Dear colleague,

Hedin's equations count their own Feynman diagrams once you drop their arguments. My premises are these. The particles are fermions in a normal state, with a spin-independent pair interaction U. I work in imaginary time, with ħ = 1 and the propagator G = −⟨Tψψ†⟩. The minus sign that each interaction line carries is absorbed by writing v = −U; likewise W is minus the screened interaction and Π is minus the irreducible polarisability. Each closed fermion loop carries a factor ℓ = −ν, where ν is the number of equivalent spin states. I keep ℓ as a free variable, so that its power records the number of loops and ℓ = 1 gives every diagram the weight one. All series are formal power series until I ask for their convergence.

You need three propagators: the free g₀, the full G, and the Hartree propagator g, which includes the Hartree potential of the full density. The self-energy Σ is the one-particle irreducible part that remains after the Hartree term is taken out, so diagrams drawn with g contain no tadpoles. A skeleton is a diagram with no self-energy insertion in any fermion line and no polarisation insertion in any interaction line; it is drawn with G and W. With Γ the vertex function, Hedin's equations read

G(1,2) = g(1,2) + g(1,3) Σ(3,4) G(4,2),
W(1,2) = v(1,2) + v(1,3) Π(3,4) W(4,2),
Σ(1,2) = G(1,3) Γ(3,2;4) W(4,1),
Π(1,2) = ℓ G(1,3) Γ(3,4;2) G(4,1),
Γ(1,2;3) = δ(1,2) δ(1,3) + [δΣ(1,2)/δG(4,5)] G(4,6) Γ(6,7;3) G(7,5).

A numeral stands for a position and a time, and those that appear on the right but not on the left are integrated over. I take from the Feynman rules that each topologically distinct connected diagram of G, Σ or Γ occurs once, with no symmetry factor.

Problem 1. Shrink space and time to a single point. Show that the resulting equations count diagrams, and find the expansion variables.

Solution. The integrals disappear and each δ becomes 1. A diagram with a fermion lines, b interaction lines and k loops becomes the monomial ℓᵏGᵃvᵇ, so the coefficient of that monomial is the number of such diagrams. Joining diagrams multiplies their monomials. The functional derivative removes one G line in each of the a possible ways, and the ordinary derivative of Gᵃ supplies the same factor a. Every operation therefore preserves the count, and the set becomes

1/G = 1/g − Σ,   W = v + vΠW,   Σ = GWΓ,   Π = ℓG²Γ,   (1)

Γ = 1 + G²Γ ∂Σ/∂G.   (2)

The derivative is taken at fixed v, so it also acts on the G lines hidden inside W. The Hartree term is one loop on one interaction line, which gives

1/g = 1/g₀ − ℓvG.   (3)

A vertex diagram with n interaction lines has 2n internal fermion lines, and a self-energy diagram with n + 1 interaction lines has 2n + 1. Depending on the lines you draw with, the variable is therefore

x = g²v,   y = G²v   or   z = G²W.

Define the coefficients cₙ and sₙ by

Γ = c₀ + c₁z + c₂z² + …,
Σ = gv s(x),   s(x) = s₀ + s₁x + s₂x² + … .

Then cₙ counts the vertex skeletons with n lines W. Because Σ = GWΓ, it also counts the self-energy skeletons with n + 1 lines W. The coefficient sₙ counts the self-energy diagrams in g with n + 1 lines v. Both are polynomials in ℓ.

Problem 2. Reduce (1) and (2) to one ordinary differential equation for Γ(z).

Solution. Put S = GΣ = zΓ. Multiplying the equation for W by G² gives

z = y(1 + ℓS),   or   1/y = 1/z + ℓΓ.   (4)

Now Σ = S/G, where S can be regarded as a function of y, and G ∂y/∂G = 2y at fixed v. Hence

G² ∂Σ/∂G = 2y dS/dy − S.

Write Γ′ = dΓ/dz. Differentiating the second form of (4) gives dy/y² = (1 − ℓz²Γ′) dz/z², so that

y dz/dy = z(1 + ℓzΓ)/(1 − ℓz²Γ′).

With dS/dz = Γ + zΓ′, equation (2) becomes

(Γ − 1 + zΓ²)(1 − ℓz²Γ′) = 2zΓ(Γ + zΓ′)(1 + ℓzΓ).

Multiply out and collect the terms with Γ′, and you have

Γ = 1 + zΓ² + 2ℓz²Γ³ + z²Γ′B,   (5)

where B = 2Γ + ℓ(Γ − 1) + 3ℓzΓ².

The five coupled equations have become one nonlinear equation of first order.

Problem 3. Solve (5) through z⁴ and count the skeletons.

Solution. At z = 0 the equation gives c₀ = 1. Every further term on the right carries at least one factor z, and the coefficient of zⁿ there is built from c₀ to cₙ₋₁. Equation (5) is thus a recursion with a unique power-series solution. The order z gives c₁ = 1. Writing B = b₀ + b₁z + b₂z² + …, you find

b₀ = 2,   b₁ = 2 + 4ℓ,   b₂ = (2 + ℓ)c₂ + 6ℓ.

The next three orders, with the contributions of zΓ², 2ℓz²Γ³ and z²Γ′B in that sequence, are

c₂ = 2c₁ + 2ℓ + c₁b₀,
c₃ = (2c₂ + c₁²) + 6ℓc₁ + (c₁b₁ + 2c₂b₀),
c₄ = (2c₃ + 2c₁c₂) + 6ℓ(c₂ + c₁²) + (c₁b₂ + 2c₂b₁ + 3c₃b₀).

Inserting each line into the next gives

Γ = 1 + z + (4 + 2ℓ)z² + (27 + 22ℓ)z³ + (248 + 264ℓ + 30ℓ²)z⁴ + … .   (6)

The term 1 is the bare vertex, which gives Σ = GW, the GW approximation. The term z is one W line bridging the vertex; in Σ it is the diagram with two crossed lines. At z² there are four diagrams without a loop and two with one loop. In those two the external vertex sits on a triangular loop, joined to the open fermion line by both W lines, and the triangle can be run through in either direction. At ℓ = 1 the numbers of skeletons are 1, 1, 6, 49, 542.

Problem 4. Count the self-energy diagrams in g and v, and compare them with the skeletons.

Solution. First express the vertex through g. Differentiating 1/G = 1/g − Σ at fixed v gives

g² ∂G/∂g = G²(1 + g² ∂Σ/∂g).

Multiply by ∂Σ/∂G and add 1 on both sides. You see that the bracket satisfies the linear equation (2), so it equals Γ. With Σ = gv s(x) and s′ = ds/dx,

Γ = 1 + g² ∂Σ/∂g = 1 + xs + 2x²s′.   (7)

Next eliminate W. By (4), W = v(1 + ℓGΣ), so Σ = vGΓ(1 + ℓGΣ). Dyson's equation gives G = g/(1 − xs) and GΣ = xs/(1 − xs). Substituting these and (7) leaves

s(1 − xs)² = (1 + xs + 2x²s′)[1 + (ℓ − 1)xs].   (8)

Comparing powers of x gives s₀ = 1 and

s₁ = 2 + ℓ,
s₂ = (6 + ℓ)s₁ + ℓ − 2,
s₃ = (8 + ℓ)s₂ + 2s₁² + (4ℓ − 7)s₁,
s₄ = (10 + ℓ)s₃ + (4s₁ + 6ℓ − 9)s₂ + (3ℓ − 6)s₁².

Multiplied out, the middle two are

s₂ = 10 + 9ℓ + ℓ²,
s₃ = 74 + 91ℓ + 23ℓ² + ℓ³.

At ℓ = 1 the self-energy has the following numbers of diagrams:

One interaction line: 1 in G and W, 1 in g and v.
Two lines: 1 in G and W, 3 in g and v.
Three lines: 6 in G and W, 20 in g and v.
Four lines: 49 in G and W, 189 in g and v.
Five lines: 542 in G and W, 2232 in g and v.

You can identify the three diagrams with two lines. One is the crossed diagram, which is a skeleton. The second is the exchange diagram with an exchange insertion in its fermion line, which G absorbs. The third is the exchange diagram with a bubble in its interaction line, which W absorbs; it is the term ℓ in s₁.

For the vertex itself, (7) shows that the coefficient of xⁿ is (2n − 1)sₙ₋₁ for n ≥ 1. The vertex diagrams in g and v therefore number 1, 1, 9, 100, 1323.

Problem 5. Count the diagrams of G directly from Wick's theorem, and check the result against Problem 4.

Solution. Expand in g₀ and v, with u = g₀²v. At order n there are 2n labelled ends of interaction lines, and the expansion supplies the factor 1/(2ⁿn!). Wick's theorem sums over all ways of threading fermion lines through these ends.

Add the ends one at a time. In a vacuum diagram the k-th end either starts a loop of its own, with weight ℓ, or is placed on one of the k − 1 fermion lines already there. It thus contributes the factor ℓ + k − 1. The sum of all vacuum diagrams is a series

Z(ℓ) = 1 + ℓ(ℓ + 1)u/2 + ℓ(ℓ + 1)(ℓ + 2)(ℓ + 3)u²/8 + …,

in which the coefficient of uⁿ is ℓ(ℓ + 1)⋯(ℓ + 2n − 1)/(2ⁿn!).

If an open fermion line is present from the start, there is one more line to choose at each step, and ℓ is replaced by ℓ + 1. By the linked-cluster theorem, division by the vacuum sum leaves the connected diagrams:

G/g₀ = Z(ℓ + 1)/Z(ℓ) = 1 + (ℓ + 1)u + (ℓ + 1)(2ℓ + 3)u² + … .   (9)

For the check, Problem 4 gives

G/g = 1/(1 − xs) = 1 + x + (3 + ℓ)x² + … .

Iterating (3) along with it gives g/g₀ = 1 + ℓu + ℓ(2ℓ + 1)u² + … and x = u + 2ℓu² + … . The product of G/g and g/g₀ is then 1 + (ℓ + 1)u + (2ℓ² + 5ℓ + 3)u² + …, in agreement with (9).

Problem 6. Prove that both counts grow factorially at ℓ = 1.

Solution. For a lower bound, note that at ℓ = 1 the recursion (5) builds each cₙ from non-negative terms. For n ≥ 2, the term zΓ² contributes at least 2cₙ₋₁, and z²Γ′B contributes at least 2(n − 1)cₙ₋₁ through b₀ = 2. So cₙ ≥ 2n cₙ₋₁, and with c₁ = 1 you obtain cₙ ≥ 2ⁿ⁻¹n! for n ≥ 1.

Each skeleton, redrawn with g and v, is one of the diagrams counted by sₙ. Hence cₙ ≤ sₙ.

For an upper bound, take a diagram counted by sₙ, redraw it with g₀ and attach two external lines. It is now a connected diagram of G of order n + 1, so sₙ cannot exceed the coefficient of uⁿ⁺¹ in G/g₀. By (9), Z(2) = Z(1) G/g₀, where all coefficients are non-negative and Z(1) begins with 1. That coefficient of G/g₀ is therefore no larger than the one in Z(2), which is

(2n + 3)!/[2ⁿ⁺¹(n + 1)!] = (2n + 3)!!.

Since (2n − 1)!! ≤ 2ⁿn!, the chain of bounds for n ≥ 1 is

2ⁿ⁻¹n! ≤ cₙ ≤ sₙ ≤ (2n + 3)!! ≤ (2n + 3)(2n + 1)2ⁿn!.   (10)

At n = 4 its first four members are 192, 542, 2232 and 10395.

Both counts thus equal 2ⁿn! times a factor that lies between 1/2 and a quadratic polynomial in n. The n-th roots of cₙ/n! and of sₙ/n! both tend to 2, and both series have zero radius of convergence at ℓ = 1. Passing from g and v to G and W reduces the number of diagrams by a factor of at most 2(2n + 3)(2n + 1), so the factorial survives.

Problem 7. Take a fully polarised gas. Solve the zero-dimensional equations in closed form, and find how many diagrams carry each loop sign.

Solution. All particles occupy one spin state, and the interaction does not change it, so ν = 1 and ℓ = −1. A diagram has the weight +1 if its number of loops is even and −1 if it is odd.

Every term of Z(ℓ) beyond the first contains the factor ℓ(ℓ + 1), so Z(−1) = Z(0) = 1. Equation (9) then gives G = g₀. By (1) and (3), 1/G = 1/g₀ + vG − Σ, and therefore

Σ = vG.   (11)

The first-order exchange term, drawn with G and the bare v, is the whole of Σ, and it cancels the Hartree term −vG. Now S = y, and (4) together with Γ = S/z gives

z = y(1 − y),   W = v(1 − y),   Γ = 1/(1 − y).   (12)

You can confirm this in (2): with ∂Σ/∂G = v it reads Γ = 1 + yΓ, which (12) satisfies.

From (12), zΓ² = y/(1 − y) = Γ − 1. The differential equation has reduced to the quadratic Γ = 1 + zΓ², whose root with Γ(0) = 1 is

Γ = [1 − √(1 − 4z)]/(2z) = C₀ + C₁z + C₂z² + … .   (13)

The binomial series gives Cₙ = (2n)!/[n!(n + 1)!], the Catalan numbers. Setting ℓ = −1 in (6) yields the same values: 1, 1, 2, 5, 14.

In the Hartree expansion, (11) says s = G/g = 1/(1 − xs), or s = 1 + xs². This is the same quadratic, so sₙ = Cₙ at ℓ = −1 as well.

The value at ℓ = 1 is the sum of the numbers of diagrams with even and odd loop number, and the value at ℓ = −1 is their difference. Half the sum and half the difference of the two values separate the classes. For the self-energy skeletons you get:

Three lines: 4 even, 2 odd.
Four lines: 27 even, 22 odd.
Five lines: 278 even, 264 odd.

In g and v, the diagrams with five lines divide into 1123 even and 1109 odd ones. With five lines the surplus is the fraction 0.0258 of all skeletons and 0.00627 of all diagrams in g and v. Because Cₙ ≤ 4ⁿ, the lower bound in (10) limits either fraction to 2ⁿ⁺¹/n!, which tends to zero. The polarised gas has factorially many diagrams, but their signed count grows no faster than exponentially.

Problem 8. Show that the cancellation (11) also holds in a polarised gas with a contact interaction. Then find, in zero dimensions, by how much a truncated vertex violates it.

Solution. Put the gas on a lattice and let U act between particles on the same site. The interaction on each site is (U/2)ψ†ψ†ψψ, and it vanishes because ψψ = 0 for a single spin state. Thus G = g₀ with all arguments restored, and Σ cancels the Hartree term. For an interaction of finite range the operator does not vanish; what carries over from Problem 7 is then the number of diagrams with each loop sign, since the values of their integrals never entered the count.

Return to zero dimensions and keep the vertex through order N,

Γ_N = C₀ + C₁z + … + C_N z^N.

Determine W from its Dyson equation with this vertex. Equation (4) gives W/v = 1 − zΓ_N, so

Σ/(vG) = Γ_N(1 − zΓ_N),

whereas (11) requires the value 1.

For N = 0, the GW approximation, z = y/(1 + y) and Σ = vG/(1 + y). Adding the Hartree term leaves −vGy/(1 + y), which begins with −v²G³. This is the bubble diagram of Problem 4 with its weight ℓ = −1. The crossed diagram begins with +v²G³ and removes it: for N = 1 you find Σ/(vG) = 1 − 2z² − z³.

For general N, the quadratic Γ = 1 + zΓ² makes the terms from z to z^N cancel in Γ_N − zΓ_N². In the next order the contribution of the first term is missing, so the error begins with −C_(N+1) z^(N+1). Each added order of skeletons postpones the violation by one power of z.

Problem 9. Treat the zero-dimensional equations at ℓ = −1 as a model with real G and v. Insert the full G and W into the skeleton series. For which couplings does it converge to the true self-energy?

Solution. Since v = −U, repulsion means y < 0 and attraction y > 0; I exclude y = 1, where Γ in (12) has its pole. With the full W from (12), the ratio of the truncated self-energy GWΓ_N to the true one, vG, is

ρ_N = (1 − y)Γ_N,   evaluated at z = y(1 − y).

The ratio Cₙ₊₁/Cₙ = 2(2n + 1)/(n + 2) tends to 4. The series therefore converges for |z| < 1/4 and diverges for |z| > 1/4. In terms of y, the condition |z| < 1/4 is

(1 − √2)/2 < y < (1 + √2)/2,   y ≠ 1/2,

and the two ends lie at −0.207 and 1.21.

Inside this range the sum is (13), with √(1 − 4z) = |1 − 2y|. For y < 1/2 it equals 1/(1 − y), the true vertex, and ρ_N tends to 1. For y > 1/2 it equals 1/y, and ρ_N tends to (1 − y)/y. The couplings y and 1 − y give the same z, and a power series in z returns the vertex that belongs to the smaller of the two.

I take three assumed model couplings, y = −0.1, −0.3 and 0.8, for which z = −0.110, −0.390 and 0.160. In that order, the model's ratios ρ_N are:

N = 0:   1.1000,   1.3000,   0.2000
N = 1:   0.9790,   0.7930,   0.2320
N = 2:   1.0056,   1.1885,   0.2422
N = 5:   0.9998,   0.7313,   0.2491
N = 10:   1.0000,   2.0229,   0.2500
N = 20:   1.0000,   34.4739,   0.2500

At the weaker repulsion the skeleton series converges to the true self-energy of the polarised model. At the stronger repulsion |z| exceeds 1/4 and the series diverges, although the true Σ = vG is finite. At the attractive coupling it converges, but to 0.25 times the true value, so in this model you cannot conclude from settled partial sums that the self-energy is right.

The partial sums close in on the true value 1 only between y = −0.207 and y = 1/2, as you see from the curves of ρ_N against the coupling y at ℓ = −1. Between y = 1/2 and y = 1.21 they gather instead on the falling branch (1 − y)/y. Beyond the two ends, where |z| exceeds 1/4, they fan out, with even and odd N on opposite sides.

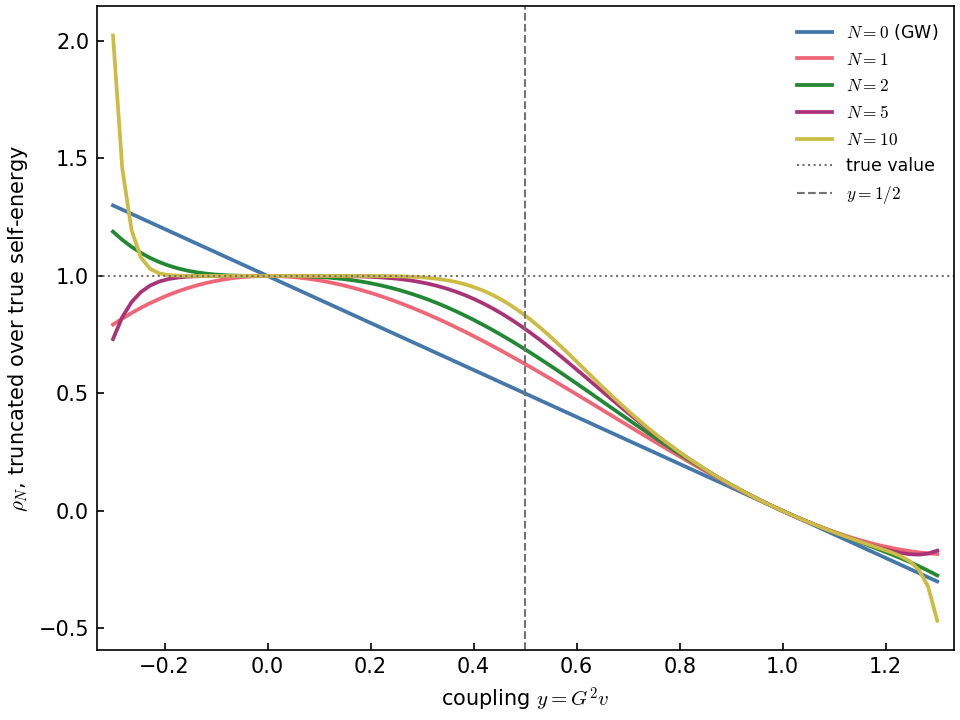

Yours,
a colleague in theory